Student: I have a pad under a monolayer of conductive particles, and I want the probability that the pad stays open. Centres land independently, so it is exp(−nπb²) for density n and pad radius b. What is there to derive?

Lecturer: Independence is a premise, and it fails for particles with size. Two discs of radius R cannot have centres closer than 2R, so where one centre sits affects where the next can sit. Let me state the model.

First, the particles seen from above are hard discs of radius R, in a homogeneous, isotropic equilibrium fluid of number density n. The coverage is q = nπR², with 0 < q < 1.

Second, the pad is a circle of radius b marked on the plane. It neither attracts nor repels particles.

Third, the pad is connected if at least one disc centre lies inside the circle, and open otherwise. P0(b) is the probability of "open".

Student: I object to the third one. A particle whose edge overlaps the pad could conduct too.

Lecturer: Then you would be using another capture rule, and the same function covers it. If any overlap counts, a pad of radius a is open when no centre lies within a + R of its middle, so you evaluate P0 at b = a + R. I stay with the centre rule, where b is the pad radius itself.

Student: And "equilibrium" means what, for particles in an adhesive?

Lecturer: It fixes the statistical weights. A configuration of N centres has weight z^N/N! if no two centres are closer than 2R, and weight zero otherwise. The activity z sets the density. No energy other than the hard core enters, so temperature drops out of the arrangement. The sum of all weights, with integration over positions, is Ξ. I use a periodic cell of area A and let A grow without bound. In that limit I take descriptions at fixed N and at fixed z to give the same pressure and local densities.

Let Ξ_b be the sum restricted to configurations with no centre in the circle. Then

P0(b) = Ξ_b/Ξ, and I define w(b) = −ln P0(b).

Student: Ξ_b looks no easier than the original question.

Lecturer: For a small circle it is easy. Take b < R. Two points inside the circle are less than 2R apart, so the number N_b of centres inside is 0 or 1. Its mean is nπb², and for a variable with values 0 and 1 the mean is the probability of 1. Hence

P0(b) = 1 − nπb² for b ≤ R.

At b = R two centres could fit at opposite ends of a diameter, but that has probability zero. So P0(R) = 1 − q.

Student: That makes sense: no centre within R of a point means that no disc covers the point, and the uncovered fraction is 1 − q. But my pad is larger than a particle.

Lecturer: Then we need to carry information across b = R. Write s = b − R and take s small and positive. Three centres with mutual distances of at least 2R need a circle of radius at least 2R/√3, so below that radius N_b is 0, 1 or 2. For these three values the expression 1 − N_b + N_b(N_b − 1)/2 equals 1, 0 and 0. Averaging it gives

P0(b) = 1 − nπb² + P2(b),

where P2 is the mean number of pairs of centres in the circle.

Student: And P2 is unknown, so you are stuck again.

Lecturer: I need its order in s, not its value. Let the two centres be at distances ρ1 and ρ2 from the middle of the pad. Their separation is at most ρ1 + ρ2, so ρ1 + ρ2 ≥ 2R. Each distance is at most R + s, so each is also at least R − s. Both centres therefore lie in a ring of width 2s.

Now let δ be the angle by which they miss being diametrically opposite. Their squared separation is

(ρ1 + ρ2)² − 2ρ1ρ2(1 − cos δ) ≥ 4R².

Since (ρ1 + ρ2)² ≤ 4(R + s)², this gives 2ρ1ρ2(1 − cos δ) ≤ 8Rs + 4s². So δ is at most of order √s. The allowed region for the pair has a size of order s · s · √s = s^(5/2).

Student: A small region could still carry a huge pair density.

Lecturer: It cannot. Fixing two discs gives a factor z² and leaves the other discs with the extra condition of avoiding both. The pair density is z² times a restricted sum divided by Ξ, and that ratio is at most 1. So the pair density is at most z², and P2 is at most of order s^(5/2).

Consequently w and its slope pass continuously through b = R. From w = −ln(1 − nπb²) we get w′(b) = 2πnb/(1 − nπb²), and thus

w(R) = −ln(1 − q),
w′(R) = 2πnR/(1 − q).

Student: Two numbers at one point do not make a function. What happens for a big pad?

Lecturer: There thermodynamics supplies the leading term. In a large system ln Ξ = βpA, where p is the two-dimensional pressure and β = 1/(kT). Closing a large circle to centres removes an area πb², at the cost of an edge term that grows like the perimeter. So

w(b) = βpπb² + terms of order b.

Because b = R + s, the leading term is equally βpπs².

Student: So you know the start and the far end. Between them you could draw any curve.

Lecturer: Yes, and here the approximation enters. Scaled-particle theory adds a fourth premise: for all b ≥ R, w is a quadratic polynomial in the radius,

w = w0 + w1 s + w2 s².

The geometric reading is that a circle of radius R + s closed to centres is the region excluded by an inserted hard disc of radius s. The three terms are then a constant, an edge term and an area term for that inserted disc.

Student: Why a polynomial in s and not in b? You seem to be choosing the convenient one.

Lecturer: A quadratic in s becomes a quadratic in b when you substitute s = b − R, and the other way round. The family of functions is the same. Matching value and slope at s = 0, and the leading term at large s, gives

w = −ln(1 − q) + 2πnRs/(1 − q) + πβp s².

Student: You swapped an unknown function for an unknown pressure.

Lecturer: One unknown number needs one equation. We get it from the circle of radius 2R.

First, the slope of w has a meaning. Let the circle be empty, and enlarge it from b to b + db. The probability that the new ring holds a centre is the ring area 2πb db times the density of centres just outside the empty circle. Call that density nG(b). Then P0(b + db) = P0(b)[1 − 2πb nG(b) db], which gives

w′(b) = 2πb nG(b).

Second, put b = 2R. A disc fixed at the origin forbids other centres within 2R of the origin. An empty circle of radius 2R imposes that same condition on them. The weights of the remaining discs are identical, so G(2R) = g, where ng is the density of centres at contact with a real disc.

Student: Fine, g is a contact value. How does that give a pressure?

Lecturer: By stretching the cell. Hold N fixed, and let Q(A, d) be the integral over allowed positions with minimum centre distance d. Then βp is the derivative of ln Q with respect to A. Stretch all lengths by 1 + ε with ε small. Rescaling the coordinates gives

Q((1 + ε)²A, 2R) = (1 + ε)^(2N) Q(A, 2R/(1 + ε)).

So a larger cell is equivalent to a smaller minimum distance, apart from the factor in front. To first order the minimum distance shrinks by 2Rε.

Student: And how does Q respond to that?

Lecturer: The ratio Q(A, 2R)/Q(A, 2R − 2Rε) is the probability, for the slightly smaller discs, that no pair has a separation in the strip between the two distances. The mean number of such pairs is

(N/2) · ng · 2π(2R) · (2Rε) = 4πR²nNgε = 4qNgε.

The factor 1/2 prevents counting each pair twice. To first order the ratio is 1 − 4qNgε, so ln Q rises by 4qNgε from the smaller distance and by 2Nε from the factor in front. The area has grown by 2εA. Dividing, with n = N/A,

βp = n(1 + 2qg).

Student: Now I can try. At b = 2R we have s = R. Differentiating the quadratic gives

w′(2R) = 2πnR/(1 − q) + 2πβpR.

The edge relation says the same slope is 2π(2R)ng. Dividing by 4πRn,

g = 1/[2(1 − q)] + βp/(2n).

Lecturer: Put that into the pressure equation.

Student: βp/n = 1 + q/(1 − q) + qβp/n. The first two terms add up to 1/(1 − q). Moving the last term to the left,

(1 − q)βp/n = 1/(1 − q), so βp = n/(1 − q)².

Lecturer: Insert it into w and take the exponential:

P0 = (1 − q) exp[−2πnRs/(1 − q) − πns²/(1 − q)²], with s = b − R ≥ 0.

Student: I do not trust it yet. You used the closure at b = 2R to get p. Another route could give another p.

Lecturer: Test it with the chemical potential. Fixing one disc at a point gives a factor z and requires the others to leave a circle of radius 2R empty. So the density is n = zP0(2R), or

ln z = ln n + w(2R).

With ln Ξ = βpA, the mean number of discs is z ∂ln Ξ/∂z, so n = ∂(βp)/∂ln z. By the chain rule ∂(βp)/∂n = n ∂ln z/∂n. At fixed R, n is proportional to q, and this becomes

∂(βp)/∂n = 1 + q dw(2R)/dq.

Now use our result at s = R:

w(2R) = −ln(1 − q) + 2q/(1 − q) + q/(1 − q)².

Its derivative is 1/(1 − q) + 2/(1 − q)² + (1 + q)/(1 − q)³. Over the common denominator the numerator is

(1 − q)² + 2(1 − q) + 1 + q = 4 − 3q + q².

Multiply by q and add 1, written as (1 − q)³/(1 − q)³. The numerator becomes

1 − 3q + 3q² − q³ + 4q − 3q² + q³ = 1 + q.

So the right side is (1 + q)/(1 − q)³.

Student: And the left side is the derivative of q/(1 − q)² with respect to q, which is [(1 − q) + 2q]/(1 − q)³ = (1 + q)/(1 − q)³. They agree. Does that prove the quadratic form?

Lecturer: No. It proves that the two pressure routes agree within the closure. The small-circle argument shows that the quadratic form is an approximation. Since P2 is at most of order s^(5/2), the model without the closure has, through order s²,

w = −ln(1 − nπb²) with b = R + s.

Write 1 − nπb² = (1 − q)(1 − u), where u = (2πnRs + πns²)/(1 − q). Using −ln(1 − u) = u + u²/2 + …, the coefficient of s² is

πn/(1 − q) + 2π²n²R²/(1 − q)² = πn(1 + q)/(1 − q)².

The second step uses πnR² = q. The closure has πn/(1 − q)² instead. So it misses a factor 1 + q in the curvature at s = 0, although it matches the value and the slope there.

Student: Then why not fit the curvature and be done?

Lecturer: The polynomial has a single s² coefficient. If you fit it to the curvature at s = 0, it must also be πβp by the large-circle law. That would give βp = n(1 + q)/(1 − q)², and the contact equation we solved has the single solution βp = n/(1 − q)². The two requirements conflict for q > 0. Our formula keeps the pressure condition and gives up the curvature.

Student: Does it at least return my formula when the particles are sparse?

Lecturer: Keep b and R fixed and let n go to zero. To first order in n,

w = πnR² + 2πnRs + πns² = πn(R + s)² = nπb².

That is your independent-centre exponent.

Student: At higher coverage I would expect more open pads than my formula gives. Size takes room away from the particles.

Lecturer: Compare at the same n, term by term. For 0 < q < 1 we have −ln(1 − q) > q, 1/(1 − q) > 1 and 1/(1 − q)² > 1. Each term of w is at least as large as its counterpart in nπb², and the first is strictly larger. So within this theory the open probability lies below exp(−nπb²) for every b ≥ R.

Student: Give me numbers. My pad has a radius of 4 µm, the particles have a radius of 1 µm, and the coverage is 40%.

Lecturer: Treat those as the data of a model monolayer that obeys our premises. The density is n = q/(πR²) = 0.127 per µm², and s = b − R = 3 µm. The edge term is

2πnRs/(1 − q) = 4,

and the area term is

πns²/(1 − q)² = 10.

With the prefactor 1 − q = 0.600,

P0 = 4.99 × 10⁻⁷.

Student: And mine?

Lecturer: The mean number of centres over the pad is nπb² = 6.40, so independent centres give exp(−nπb²) = 0.00166. That is larger than the scaled-particle value by a factor of 3330.

The hard-disc curve starts just below the one for independent centres at b = R and falls ever further behind it as the pad grows. Both show the open probability on a logarithmic scale against the pad radius b, up to your pad at the right edge, with the particle radius held at 1 µm and the coverage at 40%.

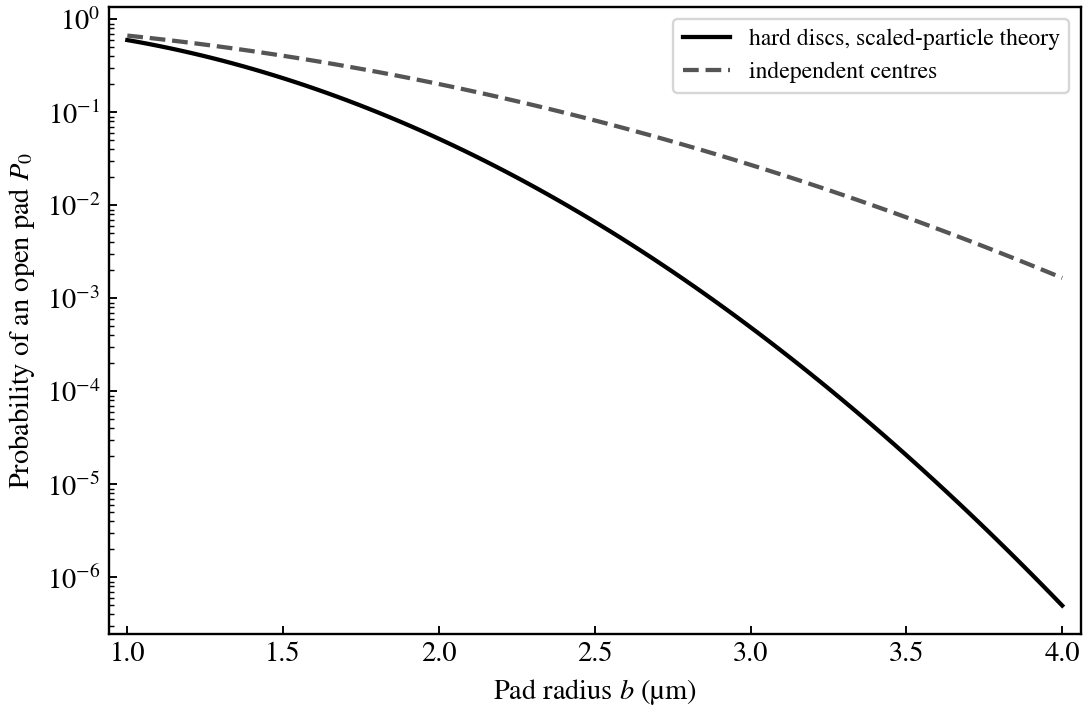

Student: So for the hard discs, a set of 2.00 × 10⁶ such pads has one open pad on average.

Lecturer: Yes, because the expected number of open pads is the number of pads times P0, whether or not neighbouring pads are independent.